## Appendix: Desorption parameters and upper temperature limit from purge-time data

### Model and conventions

Pt nanoparticles grow in cycles of oxygen pulse, purge, precursor pulse and second purge. Let $\theta$ be the number of adsorbed O atoms per surface Pt atom, and $t$ the time since the end of the oxygen pulse. The model rests on these premises:

- Oxygen leaves during the first purge by recombination to O₂ alone, without readsorption. The adatoms are randomly mixed, and one value of $\theta$ describes all particles.
- The oxygen pulse sets the same initial coverage $\theta_0$ at every temperature used.
- The precursor consumes the remaining oxygen at once, and the Pt deposited is proportional to that oxygen. Growth per cycle is therefore proportional to $\theta(t_p)$, where $t_p$ is the purge time.
- The desorption barrier falls linearly with coverage, from $E_d$ at zero coverage to $E_d-W$ at $\theta_0$.

Per surface Pt atom, $k_d\theta^2$ molecules desorb per unit time, and each removes two adatoms:

$$\frac{d\theta}{dt}=-2k_d(\theta)\,\theta^2,\qquad k_d(\theta)=\nu\exp\!\left[-b\left(E_d-W\frac{\theta}{\theta_0}\right)\right],\qquad b=\frac{1}{k_BT}.$$

The prefactor $\nu$ is taken as independent of temperature and coverage. With $x=\theta/\theta_0$, $\beta=bW$ and $A=2\nu\theta_0$, separation of variables gives the time at which a fraction $u$ of the oxygen remains:

$$t_u=\frac{e^{bE_d}}{A}\,J_u(\beta),\qquad J_u(\beta)=\int_u^1\frac{e^{-\beta x}}{x^2}\,dx .$$

Integration by parts yields

$$J_u(\beta)=\frac{e^{-\beta u}}{u}-e^{-\beta}-\beta\left[\mathrm{E}_1(\beta u)-\mathrm{E}_1(\beta)\right],\qquad \mathrm{E}_1(z)=\int_z^\infty\frac{e^{-s}}{s}\,ds .$$

For $W=0$ the rate constant does not depend on coverage. Then $J_u=1/u-1$, so $\theta=\theta_0/(1+2k_d\theta_0t_p)$, and growth halves at $2k_d\theta_0t_p=1$. For $W>0$ the halving condition becomes $A\,t_p\,e^{-bE_d}=J_{1/2}(bW)$.

### Data

The readings below are made for this exercise and rounded as data are. Each series uses freshly prepared particle populations of equal exposed area, one cycle per population. The times $t_h$ and $t_q$ are the purge times at which growth per cycle has fallen to 1/2 and 1/4 of its value extrapolated to zero purge.

| Series | $T$ (K) | $t_h$ (s) | $t_q$ (s) |
|---|---|---|---|
| 1 | 560 | 27.1 | 148 |
| 2 | 600 | 3.02 | 16.2 |

Each time has an independent relative standard error $\sigma=$ 3 %. The temperatures are taken as free of error. Sought are $W$, $E_d$, $A$ and the temperature at which a purge of 10 s halves the growth.

### Step 1: the barrier lowering

The ratio of the two times at one temperature contains neither $E_d$ nor $A$:

$$\frac{t_q}{t_h}=R(\beta)=\frac{J_{1/4}(\beta)}{J_{1/2}(\beta)},\qquad R(0)=3 .$$

Let $m_u(\beta)$ be the mean of $x$ on $[u,1]$ with weight $e^{-\beta x}/x^2$. Differentiation under the integral gives

$$\frac{d\ln J_u}{d\beta}=-m_u,\qquad m_u=\frac{\mathrm{E}_1(\beta u)-\mathrm{E}_1(\beta)}{J_u},\qquad S\equiv\frac{d\ln R}{d\beta}=m_{1/2}-m_{1/4}.$$

The interval $[1/4,1]$ adds values below 1/2 to the average, so $m_{1/4}<m_{1/2}$ and $S>0$. Hence $R$ rises strictly, and a measured ratio fixes at most one $\beta$.

The ratios are 5.46 and 5.36. Both exceed 3 by more than five of their standard errors, $\sqrt2\,\sigma R$, so a coverage-independent barrier does not fit the data. Solving $R(\beta_i)=t_{q,i}/t_{h,i}$ gives $\beta_1=$ 2.43 and $\beta_2=$ 2.36. With $W_i=\beta_i/b_i$ these become 117.3 meV and 122.1 meV, with the mean

$$W=\tfrac12(W_1+W_2),$$

which equals 119.7 meV.

### Step 2: barrier and prefactor

Write $J_i=J_{1/2}(b_iW)$. Dividing the two half-time equations eliminates $A$:

$$E_d=\frac{\ln(t_{h,1}/t_{h,2})-\ln(J_1/J_2)}{D},\qquad D=b_1-b_2,\qquad A=\frac{J_1}{t_{h,1}}\,e^{b_1E_d}.$$

The results are $E_d=$ 1.666 eV and $A=$ 6.9 × 10¹² s⁻¹. The barrier at the initial coverage is $E_d-W=$ 1.547 eV. The growth ratios determine the products $W$ and $A$, but they do not separate $\nu$ from $\theta_0$.

### Step 3: the upper temperature limit

Since $\ln t_h-\ln J_{1/2}(bW)$ is linear in $b$, the half-time at any temperature follows from the two measured ones:

$$\ln t_h(b)=\ln J_{1/2}(bW)+\sum_{i=1}^{2}L_i\left(\ln t_{h,i}-\ln J_i\right),\qquad L_1=\frac{b-b_2}{D},\quad L_2=1-L_1 .$$

Its slope is $d\ln t_h/db=E_d-Wm_{1/2}(bW)$. This is positive because $m_{1/2}<1$ and $W<E_d$. The half-time thus falls as temperature rises, and $t_h(T^*)=t_p$ has one solution. For the purge of 10 s it is $T^*=$ 577.5 K, between the two measured temperatures. Above $T^*$ this purge leaves less than half of the growth.

The measured half- and quarter-times are compared with those of the model as functions of temperature, with $W=$ 119.7 meV, $E_d=$ 1.666 eV and $A=$ 6.9 × 10¹² s⁻¹ held fixed. The half-time curve passes through its two points by construction, and the quarter-time curve, with the same $W$ at both temperatures, runs close to the other two. The half-time curve crosses the purge time of 10 s at $T^*$.

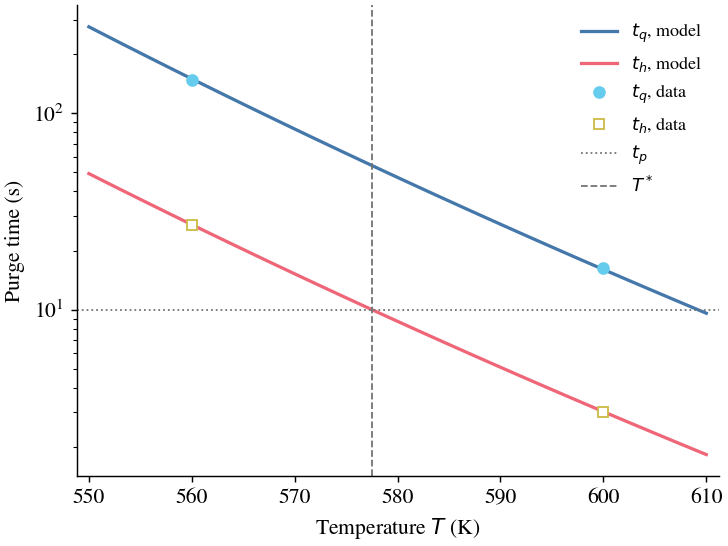

### Propagation of errors

Let $\epsilon_{h,i}$ and $\epsilon_{q,i}$ be the small relative errors of the four times. To first order, $\delta\beta_i=(\epsilon_{q,i}-\epsilon_{h,i})/S_i$, with $S_i=S(\beta_i)$. Therefore

$$\delta W=\sum_i a_i(\epsilon_{q,i}-\epsilon_{h,i}),\qquad a_i=\frac{1}{2b_iS_i},\qquad \sigma_W=\sigma\sqrt{2(a_1^2+a_2^2)} .$$

The difference $W_1-W_2$ has the standard error $2\sigma_W$. The observed difference is smaller than this, so the one surplus datum is consistent with the model.

The barrier depends on the half-times both directly and through $W$. With $m_i=m_{1/2}(b_iW)$,

$$\delta E_d=\frac{\epsilon_{h,1}-\epsilon_{h,2}}{D}+G\,\delta W,\qquad G=\frac{b_1m_1-b_2m_2}{D},$$

$$\sigma_E=\sigma\sqrt{\left(\tfrac1D-Ga_1\right)^2+\left(\tfrac1D+Ga_2\right)^2+G^2(a_1^2+a_2^2)} .$$

For the prefactor, $\delta\ln A=b_1\delta E_d-\epsilon_{h,1}-b_1m_1\delta W$. With $H=b_1(G-m_1)$ this gives

$$\sigma_{\ln A}=\sigma\sqrt{\left(\tfrac{b_1}{D}-1-Ha_1\right)^2+\left(\tfrac{b_1}{D}+Ha_2\right)^2+H^2(a_1^2+a_2^2)} .$$

For the temperature limit, the interpolation formula at fixed $b=1/(k_BT^*)$ gives

$$\delta\ln t_h=\sum_iL_i\epsilon_{h,i}+C\,\delta W,\qquad C=L_1b_1m_1+L_2b_2m_2-b\,m_{1/2}(bW).$$

Keeping $t_h=t_p$ requires $\delta b=-\delta\ln t_h/(E_d-Wm_{1/2})$, and $\delta T=-k_BT^2\,\delta b$. Hence

$$\sigma_{T^*}=\frac{k_BT^{*2}}{E_d-Wm_{1/2}}\;\sigma\sqrt{\sum_i\left[(L_i-Ca_i)^2+C^2a_i^2\right]} .$$

### Result

| Quantity | Value | Standard error |
|---|---|---|
| $W$ (meV) | 119.7 | 5.8 |
| $E_d$ (eV) | 1.666 | 0.031 |
| $\ln(A\cdot 1\,\mathrm{s})$ | 29.6 | 0.6 |
| $T^*$ (K) | 577.5 | 0.4 |

The relative error of $T^*$ is less than a tenth of that of $E_d$. The barrier is a slope, so its error carries the factor $1/D$. The temperature limit is an interpolation between measured half-times, with weights $L_i$ between 0 and 1, in which the correlated errors of $E_d$ and $\ln A$ largely cancel.